# Finite-size error of the twist-averaged exchange energy: $1/N$ or $N^{-2/3}$?

## Question

I want to check a variational Monte Carlo calculation of the unpolarised electron gas by switching off the Jastrow factor. The trial function is then a determinant of plane waves, and its potential energy is the Hartree–Fock exchange energy. My cell is simple cubic, I use the Ewald interaction with the Madelung term, and I average over twisted boundary conditions.

My reasoning is that the Ewald sum lacks one term, $\mathbf G=0$, whose weight is one over the cell volume, so the energy per electron should be off by something proportional to $1/N$. Is that right? If not, what are the power, the sign and the coefficient, and how large is the error at $r_s$ = 1 with $N$ = 114?

## Answer

The power is $N^{-2/3}$, and the energy of the finite cell is too negative. For a cube of side $L$, averaged over twists at fixed Fermi wave number $k_F$ (the grand-canonical average), the exchange energy per electron obeys

$$\varepsilon_x(L)-\varepsilon_x(\infty)=-\frac{3C}{4k_FL^2}+O(L^{-4}),$$

where $C$ = 2.8373 is the Madelung constant of the simple cubic lattice. Your $1/N$ argument presumes that the omitted term is finite, whereas the Hartree–Fock summand diverges as $1/k$. The nine problems below derive the formula, bound its remainder and apply it to your cell.

### Conventions

**Units and cell.** We use Hartree atomic units: lengths in bohr, energies in hartree (Ha). The cell has volume $\Omega=L^3$. With $\mathbf n$ a triple of integers, the lattice vectors are $\mathbf R=L\mathbf n$ and the reciprocal vectors are $\mathbf G=2\pi\mathbf n/L$. A prime on a sum omits $\mathbf n=0$. The density is $3/(4\pi r_s^3)$.

**Interaction.** The electrons move in a uniform neutralising background. For $N_e$ electrons the potential energy is

$$\hat V=\sum_{i<j}v_E(\mathbf r_i-\mathbf r_j)+\frac{N_e}{2}v_M,\qquad v_E(\mathbf r)=\frac1\Omega{\sum_{\mathbf G}}'\frac{4\pi}{G^2}e^{i\mathbf G\cdot\mathbf r}. \tag{1}$$

The Madelung term $v_M=\lim_{r\to0}[v_E(\mathbf r)-1/r]$ is the potential at an electron due to its own images and their background.

**Twists.** At twist $\mathbf q$ the orbitals obey $\psi(\mathbf r+\mathbf R)=e^{i\mathbf q\cdot\mathbf R}\psi(\mathbf r)$, so they are plane waves with $\mathbf k=\mathbf q+\mathbf G$. An overbar denotes the uniform average of $\mathbf q$ over a cube of side $2\pi/L$.

**Filling.** At every twist, each plane wave with $k<k_F$ holds two electrons and the others are empty. The occupation $f(\mathbf k)$ is thus 1 inside the Fermi sphere and 0 outside. This is the grand-canonical twist average: $k_F$ is fixed, the electron number $N_{\mathbf q}$ depends on the twist, and $N$ means its average. An energy per electron is the averaged energy of the cell divided by $N$.

### Problem 1. What the twist average does

*Show that the twist average turns a sum over the allowed wave vectors into an integral. Find $N$ and the kinetic energy per electron.*

**Solution.** As $\mathbf q$ runs over its cube, the point $\mathbf q+\mathbf G$ runs over a copy of that cube centred on $\mathbf G$. These copies fill reciprocal space without overlap, and each has volume $(2\pi)^3/\Omega$. For any integrable function $F$, therefore,

$$\overline{\sum_{\mathbf G}F(\mathbf q+\mathbf G)}=\Omega\int\frac{d^3k}{(2\pi)^3}F(\mathbf k). \tag{2}$$

Taking $F=2f$ gives $N=\Omega k_F^3/(3\pi^2)$. Equating $N/\Omega$ to the density, we have

$$k_F=\frac{(9\pi/4)^{1/3}}{r_s},\qquad L=\left(\frac{4\pi N}{3}\right)^{1/3}r_s,\qquad k_FL=(3\pi^2N)^{1/3}. \tag{3}$$

Taking $F=2f\,k^2/2$ gives a kinetic energy of $\Omega k_F^5/(10\pi^2)$ for the cell, or $3k_F^2/10$ per electron. This does not depend on $L$. With our filling rule, the whole finite-size error of the Hartree–Fock energy lies in the potential energy.

### Problem 2. The structure factor

*Let $\rho_{\mathbf G}=\sum_je^{i\mathbf G\cdot\mathbf r_j}$. For $\mathbf G\neq0$, calculate $S(\mathbf G)=\overline{\langle\rho_{\mathbf G}^\dagger\rho_{\mathbf G}\rangle}/N$, where the angle brackets denote the expectation value in the determinant.*

**Solution.** The operator $\rho_{\mathbf G}$ moves one electron from $\mathbf k$ to $\mathbf k+\mathbf G$ and keeps its spin. The move gives a nonzero state if the first orbital is occupied and the second is empty. Different moves give orthogonal determinants, so the squared norm of the resulting state counts the allowed moves:

$$\langle\rho_{\mathbf G}^\dagger\rho_{\mathbf G}\rangle=2\sum_{\mathbf k}f(\mathbf k)\,[1-f(\mathbf k+\mathbf G)].$$

Average with (2) and divide by $N$. The first term gives 1. The second gives the volume common to two Fermi spheres whose centres are a distance $G$ apart, divided by the volume of one sphere. Call this fraction $h(G)$, so that $S=1-h$.

For a separation $k\le2k_F$ the common volume consists of two equal caps, each cut off at a distance $k/2$ from the centre of its sphere. Slicing the caps into discs gives

$$h(k)=\frac{3}{4\pi k_F^3}\,2\int_{k/2}^{k_F}\pi(k_F^2-z^2)\,dz=1-\frac{3k}{4k_F}+\frac{k^3}{16k_F^3}.$$

For $k\ge2k_F$ the spheres do not overlap and $h=0$. Hence

$$S(k)=\begin{cases}\dfrac{3k}{4k_F}-\dfrac{k^3}{16k_F^3},&k\le2k_F,\\ 1,&k\ge2k_F.\end{cases} \tag{4}$$

The linear term comes from the sharp Fermi surface: a small shift $k$ uncovers a volume equal to the cross-section $\pi k_F^2$ times $k$, which is the fraction $3k/(4k_F)$ of the sphere.

The function (4) contains no $L$. The twist-averaged cell therefore has the structure factor of the infinite gas, sampled at the points $\mathbf G$. The twist does not move these points, because it cancels in the difference of two allowed wave vectors.

### Problem 3. The error as a sum minus an integral

*Express the exchange energy per electron through $S$, and write its finite-size error as the difference between a lattice sum and the corresponding integral.*

**Solution.** The sum of $e^{i\mathbf G\cdot(\mathbf r_i-\mathbf r_j)}$ over all $i\ne j$ equals $\rho_{\mathbf G}^\dagger\rho_{\mathbf G}-N_{\mathbf q}$. Insert this in (1), take the expectation value, average over twists and divide by $N$:

$$\varepsilon_x(L)=\frac1{2\Omega}{\sum_{\mathbf G}}'\frac{4\pi}{G^2}\,[S(G)-1]+\frac{v_M}{2}. \tag{5}$$

The determinant has a uniform density, which the background cancels, so there is no Hartree energy. We count all of (5), including the Madelung term, as exchange.

For the infinite gas, the sum becomes an integral and there are no images:

$$\varepsilon_x(\infty)=-\frac12\int\frac{d^3k}{(2\pi)^3}\frac{4\pi}{k^2}h(k)=-\frac1\pi\int_0^{2k_F}h(k)\,dk=-\frac{3k_F}{4\pi}. \tag{6}$$

To compare (5) and (6), define the linear operation

$$D[F]=\lim_{\lambda\to0^+}\left[\frac1\Omega{\sum_{\mathbf G}}'F(G)\,e^{-\lambda G^2}-\int\frac{d^3k}{(2\pi)^3}F(k)\,e^{-\lambda k^2}\right].$$

The Gaussian factor lets us apply $D$ to functions whose sum and integral separately diverge at large $k$. For $F=4\pi h/k^2$ it can be dropped, since $h$ vanishes beyond $2k_F$. The difference between (5) and (6) is then $-\tfrac12D[4\pi h/k^2]+\tfrac12v_M$.

The Madelung term has the same form. Multiplying a Fourier transform by $e^{-\lambda k^2}$ convolves the function in real space with a normalised Gaussian, whose width shrinks to zero with $\lambda$. For $F=4\pi/k^2$, the bracket in the definition of $D$ is thus a Gaussian average of $v_E(\mathbf r)-1/r$ around the origin. That difference has the finite limit $v_M$ there, so

$$v_M=D[4\pi/k^2].$$

Adding the two pieces and using $1-h=S$, we obtain the error

$$\Delta\equiv\varepsilon_x(L)-\varepsilon_x(\infty)=D\!\left[\frac{2\pi S(k)}{k^2}\right]. \tag{7}$$

### Problem 4. The lattice constants

*Evaluate $D[k^{-s}]$ for $s=0,1,2$. Show that one constant fixes both $s=1$ and $s=2$, and find a convergent series for it.*

**Solution.** Substitute $\mathbf k=2\pi\mathbf n/L$ in both the sum and the integral. The measure $d^3k/(2\pi)^3$ becomes $d^3n/\Omega$, and the dependence on $L$ factors out:

$$D[k^{-s}]=\frac1{L^3}\left(\frac{L}{2\pi}\right)^sZ_s,\qquad Z_s=\lim_{\eta\to0^+}\left[{\sum_{\mathbf n}}'\frac{e^{-\pi\eta n^2}}{n^s}-\int d^3n\,\frac{e^{-\pi\eta n^2}}{n^s}\right].$$

Here $n=|\mathbf n|$ and $\eta=4\pi\lambda/L^2$. For a pure Gaussian, the sum minus the integral is

$$B(t)=\Theta(t)-1-t^{-3/2},\qquad\Theta(t)=\sum_{\mathbf n}e^{-\pi tn^2}.$$

Poisson summation of the Gaussian gives $\Theta(1/t)=t^{3/2}\Theta(t)$, and therefore

$$B(1/t)=t^{3/2}B(t). \tag{8}$$

At large $t$, $\Theta-1$ decays exponentially and $B$ approaches $-t^{-3/2}$. By (8), $B$ then tends to $-1$ as $t\to0$, which means that $Z_0=-1$.

For $s=1$ and $s=2$, write the power as a superposition of Gaussians:

$$\frac1{n^s}=\frac{\pi^{s/2}}{\Gamma(s/2)}\int_0^\infty t^{s/2-1}e^{-\pi tn^2}\,dt. \tag{9}$$

The bracket in $Z_s$ becomes the same integral with $B(t+\eta)$ in place of the Gaussian. The two limits of $B$ show that $|B(t+\eta)|$ is bounded by a constant times $(1+t)^{-3/2}$, so dominated convergence allows us to set $\eta=0$:

$$Z_1=\int_0^\infty t^{-1/2}B(t)\,dt,\qquad Z_2=\pi\int_0^\infty B(t)\,dt.$$

The substitution $t\to1/t$, together with (8), turns the first integral into $\int_0^\infty B\,dt$. Thus $Z_2=\pi Z_1$. Defining $C=-Z_1$, we have

$$D[1]=-\frac1{L^3},\qquad D[1/k]=-\frac{C}{2\pi L^2},\qquad v_M=D[4\pi/k^2]=-\frac CL. \tag{10}$$

The last relation identifies $C$ as the Madelung constant. It also appears in $D[1/k]$ because of (8), which rests on the reciprocal of a simple cubic lattice being simple cubic.

To evaluate $C$, split $\int_0^\infty B\,dt$ at $t=1$ and map the lower part onto the upper one with (8). This gives $C=-\int_1^\infty(1+t^{-1/2})B\,dt$. The term $-t^{-3/2}$ of $B$ contributes $2+1=3$, and the Gaussians can be integrated one by one:

$$C=3-{\sum_{\mathbf n}}'\left[\frac{e^{-\pi n^2}}{\pi n^2}+\frac{\operatorname{erfc}(\sqrt\pi\,n)}{n}\right]. \tag{11}$$

The series gives $C$ = 2.837297.

### Problem 5. The leading term

*(a) Find the contribution of the linear term of $S$ to the error. (b) What would a term $bk^2$ in a structure factor contribute? (c) Can the coefficient in (a) be obtained by integrating over a small sphere that stands in for the missing point $\mathbf G=0$?*

**Solution.** (a) Separate the linear term by writing, for all $k$,

$$\frac{2\pi S(k)}{k^2}=\frac{3\pi}{2k_F}\,\frac1k-\frac12W(k),\qquad W(k)=\frac{4\pi}{k^2}\left[\frac{3k}{4k_F}-S(k)\right].$$

Equations (7) and (10) then give $\Delta=\Delta_1+\delta$, with

$$\Delta_1=\frac{3\pi}{2k_F}\left(-\frac{C}{2\pi L^2}\right)=-\frac{3C}{4k_FL^2},\qquad\delta=-\frac12D[W]. \tag{12}$$

Since $C$ is positive, $\Delta_1$ is negative: the lattice sum falls short of the integral of the positive function $1/k$.

(b) A term $bk^2$ adds the constant $2\pi b$ to the summand of (7). By (10) it contributes $-2\pi b/\Omega$, which is proportional to $1/N$ at fixed density. This is the situation that the argument in the question describes. For the Hartree–Fock structure factor, the summand at the smallest wave vectors is of order $L/k_F$ instead of a constant. Multiplied by the weight $1/L^3$, it gives the order $1/(k_FL^2)$ found in (a).

(c) A sphere with the volume of one reciprocal cell has radius $k_0=(2\pi/L)(3/4\pi)^{1/3}$. The integral of $1/k$ over it is

$$\int_{k<k_0}\frac{d^3k}{(2\pi)^3}\frac1k=\frac{k_0^2}{4\pi^2}=\frac{C_0}{2\pi L^2},\qquad C_0=\left(\frac{9\pi}{2}\right)^{1/3}.$$

Counting this as the missing part of the sum gives the right power and sign, but it replaces $C$ by $C_0$ = 2.418, which is 85.2 % of the right value. 

### Problem 6. A bound on the remainder

*The function $W$ contains the cubic term of $S$ and the change of form at $2k_F$. Show that together they contribute at most a constant times $L^{-4}$.*

**Solution.** The plan is to transform $W$ to real space and apply Poisson summation. Write

$$W(k)=\frac{4\pi h(k)}{k^2}-\frac{4\pi}{k^2}+\frac{3\pi}{k_Fk}.$$

With the convention $w(r)=\int d^3k\,(2\pi)^{-3}\,W(k)\,e^{i\mathbf k\cdot\mathbf r}$, the transforms of $4\pi/k^2$ and $1/k$, taken as distributions, are $1/r$ and $1/(2\pi^2r^2)$. In the first term, integrate over angles and put $x=k/(2k_F)$ and $y=2k_Fr$. Its transform is $2J(y)/(\pi r)$, where

$$J(y)=\int_0^1\left(1-\frac{3x}{2}+\frac{x^3}{2}\right)\frac{\sin xy}{x}\,dx=\operatorname{Si}(y)-\frac{3}{2y}+\frac{\cos y}{y}+\frac{\sin y}{y^2}+\frac{\cos y-1}{y^3}$$

and $\operatorname{Si}$ is the sine integral. Collecting the three terms gives

$$w(r)=\frac{2}{\pi r}P(y),\qquad P(y)=J(y)-\frac\pi2+\frac{3}{2y}.$$

Three integrations by parts yield

$$\frac\pi2-\operatorname{Si}(y)=\int_y^\infty\frac{\sin t}{t}\,dt=\frac{\cos y}{y}+\frac{\sin y}{y^2}-\frac{2\cos y}{y^3}+6\int_y^\infty\frac{\cos t}{t^4}\,dt.$$

When this is inserted in $P$, the terms in $1/y$ and $1/y^2$ cancel, and what remains is

$$P(y)=\frac{3\cos y-1}{y^3}-6\int_y^\infty\frac{\cos t}{t^4}\,dt.$$

The first term is at most $4/y^3$ in magnitude. Replacing $|\cos t|$ by 1 shows that the second is at most $2/y^3$. Hence $|P|\le6/y^3$, or

$$|w(r)|\le\frac{3}{2\pi k_F^3r^4}. \tag{13}$$

Near the origin $w$ grows as $1/r^2$, so it is integrable over all space.

Let $w_\lambda$ be $w$ convolved with the Gaussian of Problem 3. Both $w_\lambda$ and its transform $We^{-\lambda k^2}$ are continuous and decay faster than the inverse cube of their arguments. Poisson's summation formula therefore applies:

$$\frac1\Omega\sum_{\mathbf G}W(G)\,e^{-\lambda G^2}=\sum_{\mathbf R}w_\lambda(\mathbf R).$$

On the left, the term $\mathbf G=0$ vanishes, because (4) gives $W=\pi k/(4k_F^3)$ for $k\le2k_F$. On the right, the term $\mathbf R=0$ is the integral that is subtracted in $D[W]$. Each of the other terms tends to $w(R)$ as $\lambda\to0$, and by (13) they stay below a constant times $R^{-4}$, which is summable. It follows that

$$\delta=-\frac12{\sum_{\mathbf R}}'w(R),\qquad|\delta|\le\frac{3Z_4}{4\pi k_F^3L^4},\qquad Z_4={\sum_{\mathbf n}}'\frac1{n^4}. \tag{14}$$

The sum $Z_4$ converges without a subtraction. Using (9) with $s=4$ and folding the integral at $t=1$ as before,

$$Z_4=\pi^2\left[\frac32+\int_1^\infty\left(t+t^{-3/2}\right)\left[\Theta(t)-1\right]dt\right],$$

which gives $Z_4$ = 16.532.

### Problem 7. The result in terms of $N$ and $r_s$

*Express $\Delta_1$ and the bound through $N$ and $r_s$. Determine the sign of the full error. Then find what is left of $\Delta_1$ if energies at $N$ and $3N$ are extrapolated linearly in $1/N$.*

**Solution.** Inserting (3) in (12), first for $k_F$ and then for $L$, gives

$$\boxed{\;\Delta_1=-\frac{3C}{4k_FL^2}=-A\,\frac{r_s}{L^2}=-\frac{a}{r_s\,N^{2/3}}\;} \tag{15}$$

with

$$A=\frac{3C}{4}\left(\frac{4}{9\pi}\right)^{1/3},\qquad a=\frac{3C}{4^{4/3}\,\pi}.$$

The values are $A$ = 1.109 and $a$ = 0.4267. The factor $r_s$ moves from the numerator to the denominator because $L^2$ is proportional to $r_s^2$ at fixed $N$.

Dividing (15) by (6), and the bound (14) by $|\Delta_1|$, we find

$$\frac{\Delta_1}{\varepsilon_x(\infty)}=\frac{\pi C}{(3\pi^2N)^{2/3}},\qquad\left|\frac{\delta}{\Delta_1}\right|\le\frac{Z_4}{\pi C\,(3\pi^2N)^{2/3}}. \tag{16}$$

Both ratios are independent of the density. The second equals 0.194 times $N^{-2/3}$, which is less than 1 for every $N\ge1$. The remainder then cannot reverse the sign, so the exchange energy is too negative at each such size. The premises of (15) and (16) are a spin-unpolarised plane-wave determinant, a simple cubic cell, the interaction (1) with its Madelung term, and a uniform average over all twists at fixed $k_F$.

For the extrapolation, let $\varepsilon_N$ and $\varepsilon_{3N}$ be the energies of two cells at the same density. Straight lines through them, drawn against $1/N$ and against $N^{-2/3}$, have the respective intercepts

$$\varepsilon^{(1)}=\frac{3\varepsilon_{3N}-\varepsilon_N}{2},\qquad\varepsilon^{(2/3)}=\frac{3^{2/3}\varepsilon_{3N}-\varepsilon_N}{3^{2/3}-1}. \tag{17}$$

By (15), $\Delta_1(3N)=3^{-2/3}\Delta_1(N)$, so the leading error cancels in the second intercept. In the first it leaves $\tfrac12(3^{1/3}-1)\,\Delta_1(N)$, which is 22.1 % of the leading error of the smaller cell.

### Problem 8. A check by direct summation

*Reduce (5) to a finite sum and use it to test (15) and (16) at several sizes.*

**Solution.** The factor $S-1$ vanishes for $G\ge2k_F$, that is, for $n\ge M$ with $M=k_FL/\pi=(3N/\pi)^{1/3}$. With (4) and $v_M=-C/L$, equation (5) becomes

$$\varepsilon_x(L)=-\frac{1}{2\pi L}\sum_{0<n<M}\frac1{n^2}\left(1-\frac{3n}{2M}+\frac{n^3}{2M^3}\right)-\frac{C}{2L}. \tag{18}$$

No expansion in $1/L$ has been made here. Subtracting (6) gives $\Delta$, and subtracting (15) from that gives $\delta$. At fixed $N$ all these energies are proportional to $1/r_s$, so the following table holds at any density. According to (15), its second column should approach $a$ = 0.4267.

| $N$ | $-r_sN^{2/3}\Delta$ from (18) | $\delta/\Delta_1$ in % | bound (16) in % |
|---|---|---|---|
| 14 | 0.4226 | −0.97 | 3.3 |
| 38 | 0.4247 | −0.47 | 1.7 |
| 114 | 0.4260 | −0.15 | 0.82 |
| 342 | 0.4266 | −0.014 | 0.40 |

In each row the magnitude of the relative remainder lies below its bound.

### Problem 9. The gas at $r_s$ = 1 with $N$ = 114

*(a) Predict the finite-size error and its uncertainty. (b) Compare with the direct sum and correct the energy. (c) Compare the two extrapolations (17), and find the size at which the leading error falls to 1 mHa.*

**Solution.** (a) From (3), $k_F$ = 1.9192 bohr⁻¹ and $L$ = 7.8162 bohr. By (6), the infinite gas has an exchange energy of -0.458165 Ha per electron. Equation (15) gives

$\Delta_1$ = -18.149 mHa per electron,

or −0.494 eV. This is 3.96 % of the exchange energy. By (14), the true error differs from this prediction by at most 0.15 mHa.

(b) Here $M$ = 4.7748, so the sum in (18) runs over 460 vectors. The results per electron are:

| Quantity | Value in Ha |
|---|---|
| Lattice sum in (18), with its prefactor | -0.294786 |
| Madelung term $-C/(2L)$ | -0.181500 |
| Their total, $\varepsilon_x(L)$ | -0.476287 |
| Correction $-\Delta_1$ | 0.018149 |
| Corrected energy $\varepsilon_x(L)-\Delta_1$ | -0.458137 |
| Infinite gas, $-3k_F/(4\pi)$ | -0.458165 |

The direct sum gives $\Delta$ = -18.121 mHa. The remainder is $\delta$ = 0.028 mHa, which is inside the bound and less than one per cent of $\Delta_1$.

(c) For the cell with three times as many electrons, (18) gives -0.466889 Ha. Extrapolating the two energies in $1/N$ yields -0.462191 Ha, which is still too negative by 4.03 mHa. Extrapolating in $N^{-2/3}$ yields -0.458189 Ha, which differs from the infinite-gas value by 0.024 mHa.

The inverse size $1/N$ is varied in the figure, which shows the exchange energy per electron at $r_s$ = 1. The direct sums (18) for $N$ = 38, 114 and 342 lie on the curve $\varepsilon_x(\infty)+\Delta_1$, which steepens as it rises to the infinite-gas value because $\Delta_1\propto N^{-2/3}$. The straight line through the two larger cells misses this bend and meets the axis $1/N=0$ too low by 4.03 mHa.

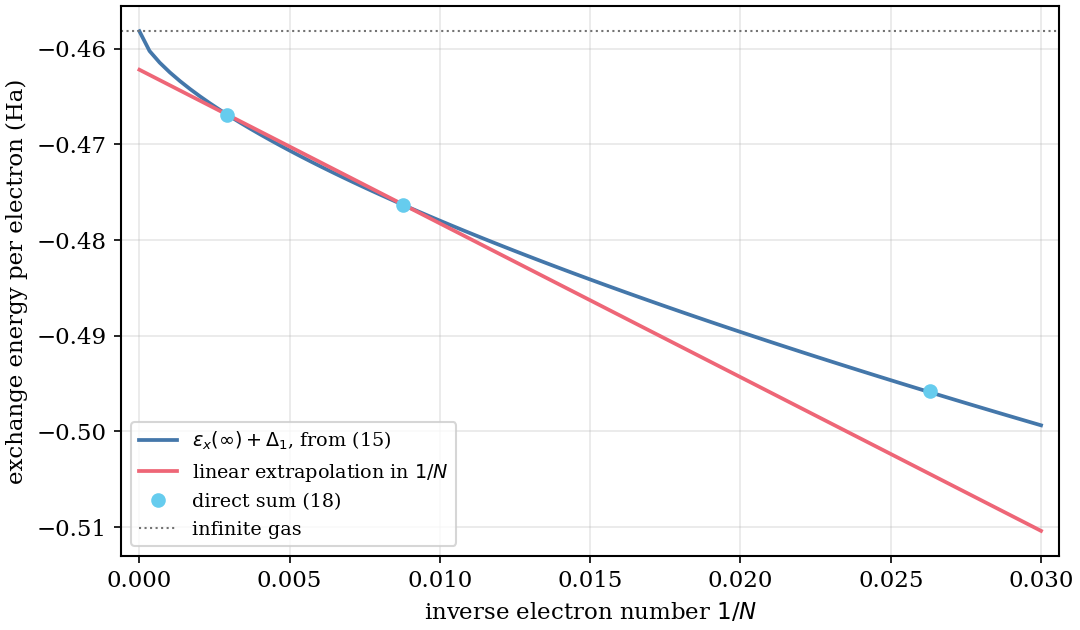

Solving (15) for the size gives $N=[a/(r_s|\Delta_1|)]^{3/2}$. Without a correction, bringing the leading error down to 1 mHa at this density takes about 8800 electrons.

For a grand-canonical twist average with a mean of 114 electrons at this density, the exchange energy is too negative by 18.1 mHa per electron, and adding $3C/(4k_FL^2)$ recovers the infinite-gas value to 0.028 mHa.